# Intrinsic and Rashba spin-orbit terms of the honeycomb π band

## Model and conventions

I consider independent electrons on a honeycomb lattice with sublattices A and B. Each site carries orthonormal orbitals $s,p_x,p_y,p_z$, and each cell holds eight electrons. The on-site energies are $E_p=0$ and $E_s=-\Delta$, with $\Delta=E_p-E_s>0$. The three bonds leaving an A site have length $d$ and directions

$$\mathbf l_j=(\cos\beta\cos\varphi_j,\ \cos\beta\sin\varphi_j,\ \sin\beta),\qquad \varphi_j=\frac{2\pi j}{3},\quad j=0,1,2 .$$

The buckling angle, $0\le\beta<\pi/2$, puts B at a height $b=d\sin\beta$ above A. The projection of a bond on the plane has length $a=d\cos\beta$.

I restrict hopping to nearest neighbours and use the Slater-Koster two-centre form. With the first orbital on A, the second on B, and $\alpha,\gamma\in\{x,y,z\}$,

$$t_{ss}=V_{ss\sigma},\qquad t_{s\alpha}=-t_{\alpha s}=l_\alpha V_{sp\sigma},\qquad t_{\alpha\gamma}=l_\alpha l_\gamma D+\delta_{\alpha\gamma}V_{pp\pi},$$

where $D=V_{pp\sigma}-V_{pp\pi}$. I take $V_{sp\sigma}>0$, $V_{pp\sigma}>0$ and $V_{pp\pi}<0$. Hopping and on-site energies make up $H_0$. The perturbation is

$$W=\xi\,\mathbf L\cdot\mathbf S+e\mathcal E z .$$

Here $\xi>0$ is the atomic spin-orbit constant of the $p$ shell, $\mathbf L$ and $\mathbf S$ are in units of $\hbar$, and $\mathbf S=\mathbf s/2$ with Pauli matrices $\mathbf s$. The electron has charge $-e$, and $\mathcal E$ is the uniform field along $z$ that acts on it. I keep the on-site elements of $W$. The field then adds $-U$ on A and $+U$ on B, and it couples $s$ to $p_z$ on each site with the element $\eta$:

$$U=\tfrac12 e\mathcal E b,\qquad \eta=e\mathcal E z_0,\qquad z_0=\langle s|z|p_z\rangle>0 .$$

Bloch sums carry the phases of the atomic positions. The two valleys are $\mathbf K_\tau=(0,\,-4\pi\tau/(3\sqrt3\,a))$ with $\tau=\pm1$, and there bond $j$ has the Bloch phase $e^{-i\tau\varphi_j}$. I work at $\tau=+1$, called K, unless I name the other valley. By the gap I mean the distance between the eighth and ninth of the sixteen levels at K.

For downfolding I use degenerate perturbation theory. If $P$ projects on a level $\varepsilon_0$ of $H_0$ and $Q=1-P$, then through second order

$$H_{\rm eff}=\varepsilon_0+PWP+PWQ\,\frac{1}{\varepsilon_0-H_0}\,QWP. \tag{1}$$

This requires $\xi$, $|\eta|$ and $|U|$ to be small compared with the distance from $\varepsilon_0$ to every other level at K.

## Problem 1. The Hamiltonian at K

*Reduce the spinless $8\times8$ matrix $H_0$ at K to blocks, for arbitrary buckling.*

**Solution.** I change to the orbitals $p_\pm=(p_x\pm ip_y)/\sqrt2$, which have $L_z=\pm1$. In a two-centre element, a ket $p_\pm$ on B brings the factor

$$\frac{l_x\pm il_y}{\sqrt2}=\frac{\cos\beta}{\sqrt2}\,e^{\pm i\varphi_j},$$

and a bra $p_\pm$ on A brings its complex conjugate. Together with the Bloch phase, every bond sum takes the form $\sum_j e^{iN\varphi_j}$. This equals 3 when $N$ is a multiple of 3 and vanishes otherwise.

All terms independent of $\varphi_j$ therefore drop out, among them $V_{ss\sigma}$ and the direct hopping between $p_z$ orbitals. Five elements and their conjugates survive:

$$\langle As|H_0|Bp_+\rangle=u,\qquad \langle Ap_-|H_0|Bs\rangle=-u,\qquad \langle Ap_+|H_0|Bp_-\rangle=v,$$

$$\langle Ap_z|H_0|Bp_+\rangle=\langle Ap_-|H_0|Bp_z\rangle=w,$$

with

$$u=\frac{3}{\sqrt2}V_{sp\sigma}\cos\beta,\qquad v=\frac32D\cos^2\beta,\qquad w=\frac{3}{\sqrt2}D\sin\beta\cos\beta. \tag{2}$$

To absorb the minus sign I define $|B\bar s\rangle=-|Bs\rangle$. The orbitals then fall into block I, $(Ap_z,As,Bp_+)$, block II, $(Bp_z,B\bar s,Ap_-)$, and block III, $(Ap_+,Bp_-)$. Blocks I and II have the same matrix $h$:

$$h=\begin{pmatrix}0&0&w\\0&-\Delta&u\\w&u&0\end{pmatrix},\qquad h_{\rm III}=\begin{pmatrix}0&v\\v&0\end{pmatrix}. \tag{3}$$

In the other valley the Bloch phases are conjugated, so the same matrices hold with $p_+$ and $p_-$ exchanged.

## Problem 2. The flat lattice without perturbation

*For $\beta=0$, identify the states that bound the gap at K, find their dispersion near the valleys, and invert $H_0$ on the remaining states.*

**Solution.** With $l_z=0$ the $p_z$ orbitals decouple from the others at every wave vector. They form the π bands, and $s,p_x,p_y$ form the σ bands. At K the two π states have energy zero. The σ levels are $\pm v$, once each, and $\tfrac12(-\Delta\pm\sqrt{\Delta^2+4u^2})$, twice each. Three σ levels are negative, which makes six states with spin. The seventh to tenth of the sixteen levels at K therefore belong to the quartet $Ap_z\!\uparrow$, $Ap_z\!\downarrow$, $Bp_z\!\uparrow$, $Bp_z\!\downarrow$.

At $\mathbf k=\mathbf K_\tau+\mathbf q$, to first order in $qa$,

$$\langle Ap_z|H_0|Bp_z\rangle=V_{pp\pi}\sum_j e^{-i\tau\varphi_j}e^{ia(q_x\cos\varphi_j+q_y\sin\varphi_j)}\simeq\tfrac32\,iaV_{pp\pi}(q_x-i\tau q_y).$$

Whenever I write a quartet Hamiltonian with sublattice Pauli matrices $\boldsymbol\sigma$, I first multiply the B state by $i\tau$, and $\sigma_z=+1$ denotes A. In this basis

$$H_\pi=\hbar v_F(\tau\sigma_xq_x+\sigma_yq_y),\qquad \hbar v_F=-\tfrac32aV_{pp\pi}>0 .$$

Since $\varepsilon_0=0$, the resolvent in (1) is $-G$, where $G$ is the inverse of $H_0$ on the σ states. On the last two orbitals of block I or II, and on block III, I find

$$G_{\rm I,II}=\begin{pmatrix}0&1/u\\1/u&\Delta/u^2\end{pmatrix},\qquad G_{\rm III}=\begin{pmatrix}0&1/v\\1/v&0\end{pmatrix}. \tag{4}$$

The operator $G$ conserves both the block and the spin. Its $ss$ elements vanish, and so do its diagonal elements in block III.

## Problem 3. The intrinsic term of the flat lattice

*Downfold $\xi\,\mathbf L\cdot\mathbf S$ onto the π quartet at zero field and find the gap.*

**Solution.** I write $\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+)$. With my phases for $p_\pm$, the ladder operators give $L_\pm p_z=\mp\sqrt2\,p_\pm$. The spin-flip elements on either site are therefore

$$\langle p_+\!\downarrow|\mathbf L\cdot\mathbf S|p_z\!\uparrow\rangle=-\frac1{\sqrt2},\qquad \langle p_-\!\uparrow|\mathbf L\cdot\mathbf S|p_z\!\downarrow\rangle=\frac1{\sqrt2}. \tag{5}$$

In the flat lattice $U=0$. Keeping $\eta$ for the next problem, I have

$$\begin{aligned}
W|Ap_z\!\uparrow\rangle&=-\tfrac{\xi}{\sqrt2}|Ap_+\!\downarrow\rangle+\eta|As\!\uparrow\rangle,\\
W|Ap_z\!\downarrow\rangle&=+\tfrac{\xi}{\sqrt2}|Ap_-\!\uparrow\rangle+\eta|As\!\downarrow\rangle,\\
W|Bp_z\!\uparrow\rangle&=-\tfrac{\xi}{\sqrt2}|Bp_+\!\downarrow\rangle-\eta|B\bar s\!\uparrow\rangle,\\
W|Bp_z\!\downarrow\rangle&=+\tfrac{\xi}{\sqrt2}|Bp_-\!\uparrow\rangle-\eta|B\bar s\!\downarrow\rangle.
\end{aligned} \tag{6}$$

Every state on the right is a σ state. Hence $PWP=0$, there is no term of first order in $\xi$, and $H_{\rm eff}=-PWGWP$.

At $\eta=0$ the four lines of (6) lead to III↓, II↑, I↓ and III↑, in that order. No two of these agree in both block and spin, so $H_{\rm eff}$ is diagonal. The states $Ap_z\!\uparrow$ and $Bp_z\!\downarrow$ meet the zero diagonal of $G_{\rm III}$ and stay unshifted. The states $Ap_z\!\downarrow$ and $Bp_z\!\uparrow$ meet the element $\Delta/u^2$ and move by

$$-\frac{\xi^2}{2}\,\frac{\Delta}{u^2}=-\frac{\Delta\,\xi^2}{9V_{sp\sigma}^2},$$

where I used $u^2=9V_{sp\sigma}^2/2$. In the other valley the exchange of $p_+$ and $p_-$ interchanges the shifted and the unshifted pair. Both valleys are described by

$$H_{\rm eff}=\lambda_{\rm SO}(\tau\sigma_zs_z-1),\qquad \boxed{\lambda_{\rm SO}=\frac{|E_s-E_p|\,\xi^2}{18V_{sp\sigma}^2}}. \tag{7}$$

The eighth level belongs to the lower pair and the ninth to the upper pair, so the gap is $2\lambda_{\rm SO}$. The integrals $V_{pp\sigma}$ and $V_{pp\pi}$ are absent from (7), because at $\beta=0$ they enter (3) through $v$, and block III contributes nothing at this order.

## Problem 4. The Rashba term of the flat lattice

*Switch on the field. Find the additional second-order term and the levels of the quartet.*

**Solution.** The terms in $\eta^2$ vanish because the $ss$ elements of $G$ are zero. A term in $\xi\eta$ needs the spin-orbit part of one line of (6) to lie in the same block, with the same spin, as the field part of a line. The field parts lie in I↑, I↓, II↑ and II↓, in that order. Comparing with the list in Problem 3, I find two matches, both between $Ap_z\!\downarrow$ and $Bp_z\!\uparrow$.

In block II↑ the path runs from $Ap_-$ to $B\bar s$, and in block I↓ it runs from $As$ to $Bp_+$. Each path carries the element $1/u$ of (4), and the two add:

$$\langle Ap_z\!\downarrow|H_{\rm eff}|Bp_z\!\uparrow\rangle=-\left[\frac{\xi}{\sqrt2}\,\frac1u\,(-\eta)+\eta\,\frac1u\left(-\frac{\xi}{\sqrt2}\right)\right]=\frac{\sqrt2\,\xi\eta}{u}\equiv2\lambda_R .$$

Inserting $u$ and $\eta$ gives

$$\boxed{\lambda_R=\frac{e\mathcal Ez_0\,\xi}{3V_{sp\sigma}}}. \tag{8}$$

At $\tau=-1$ the same two paths connect $Ap_z\!\uparrow$ with $Bp_z\!\downarrow$ and give $-2\lambda_R$. After the B state is multiplied by $i\tau$, the element is $2i\lambda_R$ in both valleys. The operator $\tau\sigma_xs_y-\sigma_ys_x$ has the element $2i$ at these positions, the conjugate element opposite them, and zeros elsewhere. To first order in $q$ at $W=0$, and to second order in $W$ at $q=0$, I obtain

$$H=\hbar v_F(\tau\sigma_xq_x+\sigma_yq_y)+\lambda_{\rm SO}(\tau\sigma_zs_z-1)+\lambda_R(\tau\sigma_xs_y-\sigma_ys_x). \tag{9}$$

At $q=0$ the Rashba term acts within the lower pair, so the levels are

$$0,\qquad 0,\qquad -2\lambda_{\rm SO}\pm2\lambda_R .$$

For $|\lambda_R|<\lambda_{\rm SO}$ the gap is $2(\lambda_{\rm SO}-|\lambda_R|)$. It closes at the field strength

$$\mathcal E_{\rm flat}=\frac{\Delta\,\xi}{6ez_0V_{sp\sigma}}. \tag{10}$$

Beyond this field the two zero levels are the middle levels of the quartet, and the gap of (9) stays zero.

## Problem 5. A first-order term from d admixture

*For this problem, add to the flat lattice a $d$ shell at energy $\Delta_d>0$ with spin-orbit constant $\xi_d$. At zero field, show that the intrinsic term acquires a part linear in $\xi_d$.*

**Solution.** Reflection in the plane of the lattice allows $p_z$ to mix with the odd orbitals $d_{xz}$ and $d_{yz}$. The two-centre element from $p_z$ on A to $d_{\alpha z}$ on B is $l_\alpha V_{pd\pi}$ for $\alpha=x,y$. It changes sign when the two orbitals change places.

The combinations $d_\pm=(d_{xz}\pm id_{yz})/\sqrt2$ have $L_z=\pm1$, so the bond sums of Problem 1 apply to them. They couple $Ap_z$ to $Bd_+$ with the element $t_d=3V_{pd\pi}/\sqrt2$, and $Bp_z$ to $Ad_-$ with $-t_d$. Hopping between the odd $d$ orbitals links $Ad_+$ to $Bd_-$ and does not touch these two pairs. Each pair is thus a two-level system with diagonal elements $0$ and $\Delta_d$. Its lower state has the $d$ weight

$$P_d=\frac12\left(1-\frac{\Delta_d}{\sqrt{\Delta_d^2+4t_d^2}}\right).$$

I apply (1) to the quartet of lower states, taking the spin-orbit constants small compared with its distance to the other levels. The spin-flip part of $\mathbf L\cdot\mathbf S$ changes $L_z$ by one within a shell on one site, so it connects none of the four orbitals involved. The part $\xi_dL_zS_z$ gives $+\xi_dP_ds_z/2$ in the state built on A, and the opposite in the state built on B. The first-order term is $\lambda_d\sigma_zs_z$, with

$$\lambda_d=\frac{\xi_dP_d}{2}\simeq\frac{9V_{pd\pi}^2}{4\Delta_d^2}\,\xi_d\qquad(|t_d|\ll\Delta_d).$$

The term is linear in $\xi_d$ because the unperturbed states already carry the orbital moments $\pm P_d$. For $\xi_d>0$ it has the same sign as $\lambda_{\rm SO}$.

## Problem 6. A first-order term from buckling

*Return to the $sp$ basis and take $\beta>0$. Find the quartet and its intrinsic term to first order in $\xi$.*

**Solution.** Now $w\neq0$, and $p_z$ mixes with the σ orbitals of its block. The eigenvalues of $h$ are the roots of

$$f(\varepsilon)=\varepsilon^3+\Delta\varepsilon^2-(u^2+w^2)\varepsilon-w^2\Delta=0. \tag{11}$$

Since $f(-\Delta)=u^2\Delta>0$ and $f(0)=-w^2\Delta<0$, one root lies below $-\Delta$, one between $-\Delta$ and zero, and one above zero. I call them $\varepsilon_-$, $\varepsilon_0$ and $\varepsilon_+$. The middle root tends to zero as $\beta\to0$ and continues the π level. I assume $v>|\varepsilon_0|$, so that six states lie below it and the quartet again supplies the seventh to tenth levels at K.

The first two rows of the eigenvalue equation give the normalised eigenvector $\mathbf c=(c_z,c_s,c_p)^T$, with $c_z>0$:

$$\frac{c_p}{c_z}=\frac{\varepsilon_0}{w},\qquad \frac{c_s}{c_z}=\frac{u\,\varepsilon_0}{w(\varepsilon_0+\Delta)}. \tag{12}$$

Both ratios are negative. The orbital states of the quartet are

$$|\mathcal A\rangle=c_z|Ap_z\rangle+c_s|As\rangle+c_p|Bp_+\rangle,\qquad |\mathcal B\rangle=c_z|Bp_z\rangle+c_s|B\bar s\rangle+c_p|Ap_-\rangle,$$

and from here on $\boldsymbol\sigma$ acts on them. Their orbital moments are $+c_p^2$ and $-c_p^2$. By (5), the spin-flip element between $\mathcal A\!\downarrow$ and $\mathcal B\!\uparrow$ receives $\xi c_zc_p/\sqrt2$ from site A and $-\xi c_zc_p/\sqrt2$ from site B, which cancel. The remaining spin flips lead out of the quartet. What is left is $\xi L_zS_z$, which gives $\lambda_1\sigma_zs_z$ with

$$\boxed{\lambda_1=\tfrac12\,\xi\,c_p^2}. \tag{13}$$

For $w\ll u$ and $w\Delta\ll u^2$, equations (11) and (12) reduce to $\varepsilon_0\simeq-w^2\Delta/u^2$, $c_s\simeq-w/u$ and $c_p\simeq-w\Delta/u^2$. With (2), the small-angle form of (13) is

$$\lambda_1\simeq\frac{\xi}{9}\left(\frac{\Delta\,D}{V_{sp\sigma}^2}\right)^2\tan^2\beta. \tag{14}$$

The buckling term is thus of first order in $\xi$ and starts at second order in the angle. Expression (14) equals the flat value (7) at the angle $\beta_*$ given by

$$\tan^2\beta_*=\frac{\xi\,V_{sp\sigma}^2}{2\Delta D^2}. \tag{15}$$

## Problem 7. The buckled lattice through second order

*Evaluate (1) for the buckled lattice in a field, and recover (7) and (8) as $\beta\to0$.*

**Solution.** In the basis of $h$ I introduce

$$F=\begin{pmatrix}-U&\eta&0\\ \eta&-U&0\\0&0&U\end{pmatrix},\qquad \Pi=\begin{pmatrix}0&0&0\\0&0&0\\0&0&1\end{pmatrix},\qquad C=\frac1{\sqrt2}\begin{pmatrix}0&0&1\\0&0&0\\-1&0&0\end{pmatrix}.$$

The field acts as $F$ in block I. It acts as $-F$ in block II, where the sites are exchanged and $\bar s$ replaces $s$. With (5), the sixteen states separate into three sectors that $H_0+W$ does not connect:

1. I↑ and III↓. Within I↑ the perturbation is $F+\xi\Pi/2$, and $Ap_z\!\uparrow$ couples to $Ap_+\!\downarrow$ with $-\xi/\sqrt2$.
2. II↓ and III↑. Within II↓ the perturbation is $-F+\xi\Pi/2$, and $Bp_z\!\downarrow$ couples to $Bp_-\!\uparrow$ with $\xi/\sqrt2$.
3. I↓ and II↑. Within them the perturbations are $F-\xi\Pi/2$ and $-F-\xi\Pi/2$. The coupling matrix, with rows in I↓ and columns in II↑, is $\xi C$.

At first order the field adds $m\sigma_z$ to the term (13), where

$$m=\mathbf c^TF\mathbf c=-e\mathcal E\ell,\qquad \ell=\tfrac12b\,(1-2c_p^2)-2z_0c_zc_s. \tag{16}$$

The first part of $\ell$ comes from the heights of the sites, and the second from the dipole of the $s$–$p_z$ hybrid.

At second order I need the resolvent of $h$ with the middle root removed,

$$g=\frac{\mathbf c_-\mathbf c_-^T}{\varepsilon_0-\varepsilon_-}+\frac{\mathbf c_+\mathbf c_+^T}{\varepsilon_0-\varepsilon_+},$$

where the normalised vectors $\mathbf c_\pm$ follow from (12) with $\varepsilon_\pm$ in place of $\varepsilon_0$. The resolvent of block III has the diagonal elements $\varepsilon_0/(\varepsilon_0^2-v^2)$. The second-order shifts of $\mathcal A\!\uparrow$ (upper signs) and $\mathcal B\!\downarrow$ (lower signs) are

$$\mathbf c^T(\pm F+\tfrac12\xi\Pi)\,g\,(\pm F+\tfrac12\xi\Pi)\,\mathbf c+\frac{\xi^2c_z^2\,\varepsilon_0}{2(\varepsilon_0^2-v^2)} .$$

Those of $\mathcal A\!\downarrow$ (upper signs) and $\mathcal B\!\uparrow$ (lower signs) are

$$\mathbf c^T(\pm F-\tfrac12\xi\Pi)\,g\,(\pm F-\tfrac12\xi\Pi)\,\mathbf c+\xi^2(C\mathbf c)^Tg\,(C\mathbf c).$$

The terms in $FgF$ and $\Pi g\Pi$ are common to all four states. The cross terms of $F$ and $\Pi$ have the sign of the spin and give $\lambda_Zs_z$. Half the difference between the last terms of the two shifts adds $\lambda_2$ to the intrinsic coupling:

$$\lambda_Z=\xi\,\mathbf c^TFg\Pi\,\mathbf c,\qquad \lambda_2=\frac{\xi^2}{2}\left[\frac{c_z^2\,\varepsilon_0}{2(\varepsilon_0^2-v^2)}-(C\mathbf c)^Tg\,(C\mathbf c)\right]. \tag{17}$$

The element between $\mathcal A\!\downarrow$ and $\mathcal B\!\uparrow$ is

$$\xi\,\mathbf c^T\left[(F-\tfrac12\xi\Pi)\,gC-Cg\,(F+\tfrac12\xi\Pi)\right]\mathbf c .$$

Because $C$ is antisymmetric while $F$, $\Pi$ and $g$ are symmetric, the $\Pi$ terms cancel and the $F$ terms add. The element is $2\tilde\lambda_R$, with

$$\tilde\lambda_R=\xi\,\mathbf c^TFgC\,\mathbf c. \tag{18}$$

I collect the common shifts in $\varepsilon_c$ and multiply $\mathcal B$ by $i$. At K this gives

$$H_{\rm eff}=\varepsilon_c+\lambda\,\sigma_zs_z+m\,\sigma_z+\lambda_Zs_z+\tilde\lambda_R(\sigma_xs_y-\sigma_ys_x),\qquad\lambda=\lambda_1+\lambda_2. \tag{19}$$

As $\beta\to0$, I have $\mathbf c\to(1,0,0)^T$ and $C\mathbf c\to(0,0,-1/\sqrt2)^T$, while $g$ tends to $-G$ on the σ orbitals. Then $\lambda_1$, $m$ and $\lambda_Z$ vanish. The other two couplings become $\lambda_2=\Delta\xi^2/(4u^2)=\lambda_{\rm SO}$ and $\tilde\lambda_R=\xi\eta/(\sqrt2\,u)=\lambda_R$, in agreement with (7) and (8).

## Problem 8. Closing the gap of the buckled lattice

*Find the gap of (19) as a function of the field, for $\lambda>0$ and $\ell>0$.*

**Solution.** The states $\mathcal A\!\uparrow$ and $\mathcal B\!\downarrow$ are eigenstates of (19), and the other two form a $2\times2$ block. Measured from $\varepsilon_c$, the levels are

$$\lambda\pm|m+\lambda_Z|,\qquad -\lambda\pm\sqrt{(m-\lambda_Z)^2+4\tilde\lambda_R^2}.$$

Time reversal gives the same levels in the other valley. The couplings $\lambda_Z$ and $\tilde\lambda_R$ are of order $\xi\mathcal E$, whereas $m$ is of order $\mathcal E$, and I take both to be small compared with $|m|$. The square root then differs from $|m-\lambda_Z|$ by about $2\tilde\lambda_R^2/|m|$. This is of order $\xi^2\mathcal E$, so I drop it with the other third-order terms.

For $|\lambda_Z|<\lambda$ the two middle levels are $\lambda-|m+\lambda_Z|$ and $-\lambda+|m-\lambda_Z|$. In their difference $\lambda_Z$ cancels, which leaves

$$E_g=2\,\bigl|\lambda-e|\mathcal E|\ell\bigr|,\qquad \mathcal E_c=\frac{\lambda}{e\ell}. \tag{20}$$

The two middle levels belong to different sectors of Problem 7, so they cross at $|\mathcal E|=\mathcal E_c$ without repelling each other. Beyond this field the gap opens again. In the flat lattice the Rashba term closes the gap, and in the buckled lattice the sublattice term $m\sigma_z$ does.

## Problem 9. A model of buckled silicene

*Describe silicene by this lattice with the assumed parameters below. Find the intrinsic gap, the field that closes it and the Rashba coupling at that field. Compare with a flat sheet that has the same two-centre integrals.*

| Assumed parameter | Value |
|---|---|
| $\Delta$ | 7 eV |
| $V_{sp\sigma}$ | 2.5 eV |
| $V_{pp\sigma}$ | 4.5 eV |
| $V_{pp\pi}$ | −1 eV |
| $\xi$ | 35 meV |
| $d$ | 0.23 nm |
| $z_0$ | 0.1 nm |
| $\beta$ | 12° |

**Solution.** All the following numbers are results of this model. I need no value for $V_{ss\sigma}$, since it is absent from (3).

For the flat sheet, (7) gives $\lambda_{\rm SO}=$ 0.0762 meV and a gap of 0.152 meV. By (10), the Rashba term closes this gap at 0.163 V/nm. Equation (15) gives $\beta_*=$ 1.30°, which is smaller than the assumed angle.

For the buckled sheet the height difference is $b=$ 0.0478 nm. Equation (2) gives $u=$ 5.19 eV, $v=$ 7.89 eV and $w=$ 2.37 eV. The roots of (11) are −9.89 eV, −1.02 eV and 3.91 eV. The condition $v>|\varepsilon_0|$ holds. The nearest other level lies 4.93 eV from the quartet, more than a hundred times $\xi$, as (1) requires.

From (12), the weights in a quartet state are $c_z^2=$ 0.755, $c_s^2=$ 0.105 and $c_p^2=$ 0.140. Equation (13) then gives $\lambda_1=$ 2.44 meV. The expansion parameter $w\Delta/u^2$ is 0.617, and the small-angle form (14) would give 6.67 meV, more than twice as much. I therefore keep the full eigenvector.

Equation (17) adds $\lambda_2=$ 0.0458 meV. The intrinsic coupling is $\lambda=$ 2.49 meV, and the gap at zero field is 4.98 meV.

The intrinsic coupling $\lambda$ and its parts $\lambda_1$ and $\lambda_2$ are plotted against the buckling angle, with the other parameters fixed at their assumed values. At the smallest angles $\lambda$ approaches the flat value $\lambda_{\rm SO}$, and near $\beta_*=$ 1.30° the term linear in $\xi$ takes over. The small-angle form (14) follows $\lambda_1$ through this crossover, but $\lambda_1$ then levels off, and at the assumed 12° the small-angle form is too large by a factor of 2.7.

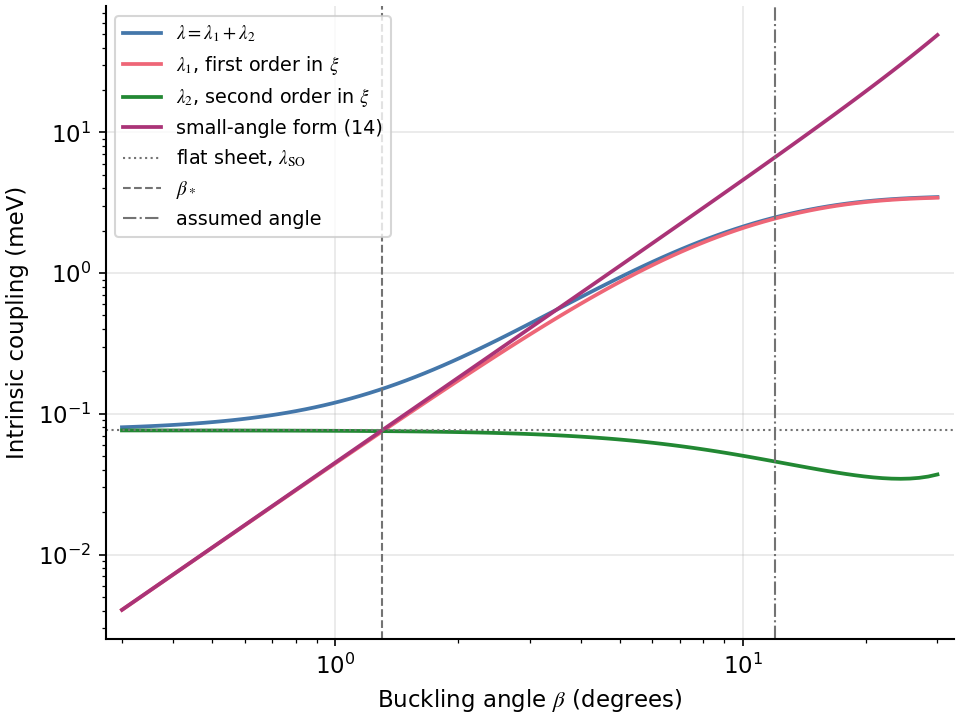

In (16) the site heights contribute 0.0172 nm and the hybrid dipole contributes the larger part, 0.0563 nm. Their sum is $\ell=$ 0.0736 nm, so (20) gives $\mathcal E_c=$ 0.0338 V/nm.

At this field $\eta=$ 3.38 meV and $U=$ 0.809 meV, both smaller than $\xi$. Equation (18) gives $\tilde\lambda_R=$ 0.00330 meV, which is smaller than the 0.0158 meV that (8) gives for the flat sheet in the same field. Equation (17) gives $\lambda_Z=$ 0.00215 meV. Both $\tilde\lambda_R$ and $\lambda_Z$ are below a hundredth of $|m|$, so the premises of Problem 8 hold.

To check the downfolding, I diagonalise the full $16\times16$ matrix $H_0+W$ at K:

| Field | Gap from (20), meV | Gap from the full matrix, meV |
|---|---|---|
| $0$ | 4.977 | 4.977 |
| $\mathcal E_c/2$ | 2.488 | 2.489 |
| $\mathcal E_c$ | 0 | 0 |
| $3\mathcal E_c$ | 9.954 | 9.953 |

In every row the two columns differ by less than a thousandth of the zero-field gap. In this silicene model, buckling raises the intrinsic gap by a factor of 32.6, to 4.98 meV, and the term linear in $\xi$ supplies 98.2 % of it. A perpendicular field of 0.0338 V/nm closes the gap, and a stronger one reopens it.